# Particle-chain shorts between two bumps

**Lecturer:** Two neighbouring bumps are separated by a gap $g$ = 6 µm filled with an insulating adhesive that carries conducting spheres of diameter $d$ = 2 µm. Divide the gap into cubic cells of edge $d$. A row of cells running straight from one bump wall to the other contains

$$k=\frac{g}{d}$$

cells, which is 3 here. Each cell holds one sphere with probability $p$ = 0.05, and is otherwise empty. All cells are filled independently of one another.

**Student:** That fixes the length of a row, but not how many rows there are.

**Lecturer:** The number of rows follows from the area over which the bumps face each other. Take an assumed facing width $w$ = 40 µm and an assumed facing height $h$ = 16 µm. Then

$$m=\frac{w}{d}\,\frac{h}{d},$$

which gives 20 × 8 = 160 rows. Every probability we compute for this gap therefore belongs to the model with these two assumed lengths.

**Student:** Why should a full row conduct?

**Lecturer:** We place each sphere at the centre of its cell. Since its diameter equals the cell edge, it touches the spheres in adjacent filled cells, and the end spheres touch the bump walls. We take every such contact to conduct. A row with all $k$ cells filled is then a bridge, and a row with at least one empty cell is not. We count straight bridges alone, so "short" means that at least one row is full. The claim is

$$P_{\text{short}}=1-(1-p^k)^m ,\qquad P_{\text{short}}\approx m\,p^k \ \text{ when } m\,p^k\ll 1 .$$

Here $0<p<1$, and $k$ and $m$ are positive integers.

## First derivation: every row must be broken

**Student:** I would start by adding up the ways to get a short. There are many of them: one full row, two full rows, and so on.

**Lecturer:** Start with the opposite event, which has a single description: every row is broken. Consider one row first. Its $k$ cells are filled independently, so

$$P(\text{row full})=\underbrace{p\cdot p\cdots p}_{k}=p^k\equiv q .$$

A row is either full or broken, hence

$$P(\text{row broken})=1-q .$$

**Student:** Shouldn't a broken row have probability $(1-p)^k$?

**Lecturer:** That is the probability that all $k$ cells are empty. One empty cell is enough to break the row. For $k=3$, a broken row has zero, one or two filled cells, and the three contributions add up to

$$(1-p)^3+3p(1-p)^2+3p^2(1-p)=1-p^3 .$$

Now take all the rows. Different rows share no cell, so their states are independent and the probabilities multiply:

$$P(\text{no short})=(1-q)^m .$$

A short is the complement of this event:

$$P_{\text{short}}=1-(1-q)^m=1-(1-p^k)^m .$$

**Student:** Let me test it on a case I can list. With two rows of two cells, both rows are full with probability $p^4$. Exactly one row is full with probability $2p^2(1-p^2)$. The sum is $2p^2-p^4$.

**Lecturer:** And the formula gives $1-(1-p^2)^2=2p^2-p^4$, the same polynomial.

## Second derivation: count the bridges and correct the overcount

**Student:** I still want to reach the result from the shorts themselves, without passing through the broken rows.

**Lecturer:** Then let $X$ be the number of full rows, an integer from $0$ to $m$. We need the probability that $X\ge 1$. Define the indicator $J$, equal to $1$ if $X\ge1$ and to $0$ if $X=0$. The mean of $J$ is $P_{\text{short}}$.

**Student:** Why not use the mean of $X$ itself?

**Lecturer:** Because a configuration with two bridges contributes $2$ to the mean of $X$, but is one shorted gap. We correct for that by counting pairs of bridges, then triples, and so on. The binomial theorem supplies the weights. For $X\ge1$,

$$0=(1-1)^X=\sum_{r=0}^{X}(-1)^r\binom{X}{r}=1-\sum_{r=1}^{X}(-1)^{r+1}\binom{X}{r}.$$

The last sum therefore equals $1$ whenever $X\ge1$. For $X=0$ it has no terms and equals $0$. Since $\binom{X}{r}=0$ for $r>X$, we may extend the sum to $m$ in every case:

$$J=\sum_{r=1}^{m}(-1)^{r+1}\binom{X}{r}.$$

**Student:** That holds for each configuration. How do you average $\binom{X}{r}$ without first knowing the distribution of $X$?

**Lecturer:** By reading it as a count. $\binom{X}{r}$ is the number of sets of $r$ rows in which every row is full. There are $\binom{m}{r}$ sets of $r$ rows to inspect. One such set contains $rk$ distinct cells, and all of them are filled with probability $p^{rk}=q^r$. The mean of a sum is the sum of the means, even when the terms are dependent, so

$$\left\langle\binom{X}{r}\right\rangle=\binom{m}{r}q^r .$$

**Student:** The sets overlap, though. Rows 1 and 2 form one pair, and rows 2 and 3 form another.

**Lecturer:** They do, and the two pairs are full or not full in a correlated way. Additivity of the mean does not require them to be independent. Independence entered at one place, in the probability that the $rk$ cells inside one set are all filled.

Now average $J$:

$$P_{\text{short}}=\sum_{r=1}^{m}(-1)^{r+1}\binom{m}{r}q^r .$$

Write $(-1)^{r+1}q^r=-(-q)^r$, then add and subtract the term $r=0$:

$$P_{\text{short}}=1-\sum_{r=0}^{m}\binom{m}{r}(-q)^r=1-(1-q)^m .$$

With $q=p^k$ this is the same result.

## The short form and its error

**Student:** The first term of your sum is $mq=mp^k$. May I drop the rest because $q$ is small?

**Lecturer:** Small $q$ alone is not sufficient, because $m$ can be large. We can bound the error from the same count. For every integer $X\ge0$,

$$X-\binom{X}{2}\le J\le X .$$

The right-hand inequality holds because $J=0$ at $X=0$ and $J=1\le X$ otherwise. For the left-hand one, write

$$X-\binom{X}{2}=\frac{X(3-X)}{2}.$$

This is $0$ at $X=0$, $1$ at $X=1$ and $X=2$, and zero or negative from $X=3$ on. It never exceeds $J$. Averaging gives

$$mq-\frac{m(m-1)}{2}q^2\le P_{\text{short}}\le mq .$$

Divide by $mq$:

$$0\le\frac{mq-P_{\text{short}}}{mq}\le\frac{(m-1)q}{2}.$$

The relative error is thus controlled by the product $mq$, and it tends to zero as $mq\to0$.

Averaging the inequality for $J$ enclosed $P_{\text{short}}$ between two bounds, and the figure plots all three against the filling probability $p$, with $k$ = 3 cells per row and $m$ = 160 rows held fixed. At small $p$ the curves run together, so $mq$ can stand in for the full result. As $p$ grows they separate, and $mq$ finally rises above 1, where it can no longer be a probability.

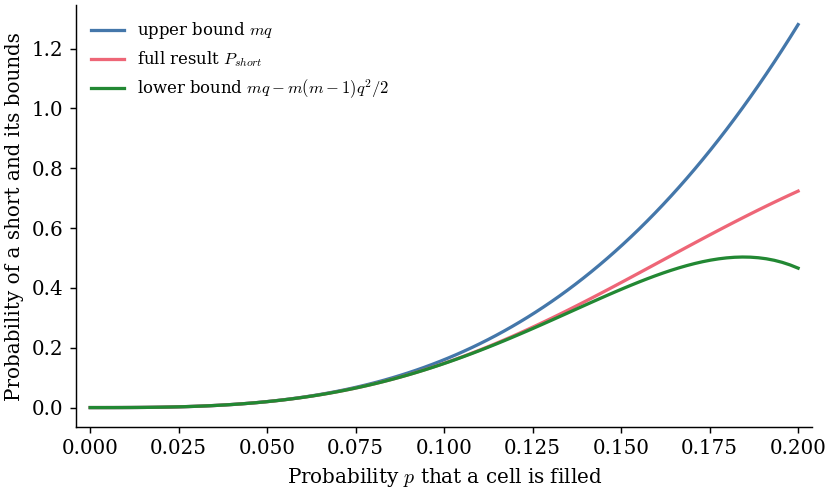

**Student:** Then put in the numbers.

**Lecturer:** For this gap they are:

| Quantity | Value |
|---|---|
| Probability that one row is full, $p^k$ | 1.25 × 10⁻⁴ |
| Mean number of bridges, $mp^k$ | 0.0200 |
| Short probability, $1-(1-p^k)^m$ | 0.0198 |
| Lower bound from singles and pairs | 0.0198 |
| Bound on the relative error of $mp^k$ | 0.99% |

**Student:** Suppose I have an assumed 100 such gaps, and any one short counts as a failure. Do I multiply $mp^k$ by that number?

**Lecturer:** You may, if you want the mean number of bridges. It is 2, which is greater than one and cannot be a probability. If the gaps share no cells and are filled independently, their rows form one larger collection. With $G$ gaps,

$$P_{\text{any}}=1-(1-p^k)^{mG},$$

which gives 0.865. The full formula carries over with $m$ replaced by $mG$, while the condition for the short form, $mGp^k\ll1$, is violated.

## What each route assumes

**Student:** Both derivations began with independent cells. Is the second one merely the first with its power expanded?

**Lecturer:** They end in the same polynomial, but they ask different things of the filling.

**The first route** uses two statements:

1. Each row is full with probability $p^k$. Independent cells within a row supply this.
2. The probability that all $m$ rows are broken is the product of the $m$ separate probabilities. Independence between rows supplies this.

It never asks for the probability that a particular pair of rows is full.

**The second route** uses a list of statements about full rows: for each $r$ from $1$ to $m$, any chosen $r$ rows are all full with probability $p^{rk}$. Independent cells supply the whole list. The route needs no product of probabilities for broken rows.

**Student:** A list of $m$ statements sounds like a worse bargain than two.

**Lecturer:** For the full formula it is the longer list. In exchange, it can be cut short. The upper bound $P_{\text{short}}\le mp^k$ uses the entry $r=1$ alone, so it holds however the rows are correlated with one another. The lower bound uses $r=1$ and $r=2$.

**Student:** Show me correlated rows for which that matters.

**Lecturer:** Take an extreme filling. Fill one row with independent cells and make every other row an identical copy. Each row is still full with probability $p^k$, but now either all rows are full or none is. The short probability is $p^k$, or 1.25 × 10⁻⁴. The product in the first route fails, and so does the entry $r=2$ in the second, since two rows are both full with probability $p^k$ instead of $p^{2k}$. The bound $P_{\text{short}}\le mp^k$ survives.

**Student:** Here is a less artificial objection. Suppose the gap holds a definite number of particles. Filling one cell then leaves fewer particles for the others, so the cells are not independent.

**Lecturer:** Correct, and the cut-short second route handles it. The gap has $c=mk$ cells, which is 480. Let it hold exactly $n=pc$ spheres, which is 24, with every arrangement equally likely. Go along one row of three cells. The first is filled with probability $n/c$. Given that, the second is filled with probability $(n-1)/(c-1)$, and the third then with probability $(n-2)/(c-2)$. So

$$q_n=\frac{n(n-1)(n-2)}{c(c-1)(c-2)} ,$$

or 1.10 × 10⁻⁴. For $n<c$, the second and third factors are each smaller than $n/c=p$, so $q_n<p^3$.

**Student:** But the rows are now dependent, so I can't use $1-(1-q_n)^m$.

**Lecturer:** Neither derivation justifies it here. The upper bound still applies with $q_n$ in place of $p^3$, and gives a short probability of at most 0.0177. That lies below the 0.0198 found for independent cells. In this example, fixing the particle number at its mean lowers the probability of a straight short.

**Student:** One premise is left, and both routes share it. Current could also pass along a bent chain of touching spheres.

**Lecturer:** Both routes count straight rows alone, so neither includes a gap that is bridged solely by a bent chain. The direction of the difference follows from the events themselves. Every configuration with a full straight row also has a connected chain. Allowing bent chains adds configurations to the set of shorts and removes none. Under the same independent filling and the same contact rule,

$$P_{\text{any chain}}\ge 1-(1-p^k)^m .$$

**Student:** So $mp^k$ is an upper bound for straight shorts, but I can't use it as an upper bound for all shorts.

**Lecturer:** Yes. The inequality $P_{\text{short}}\le mp^k$ limits the straight bridges, while the inequality for connected chains points the other way. Together they do not place $P_{\text{any chain}}$ below $mp^k$.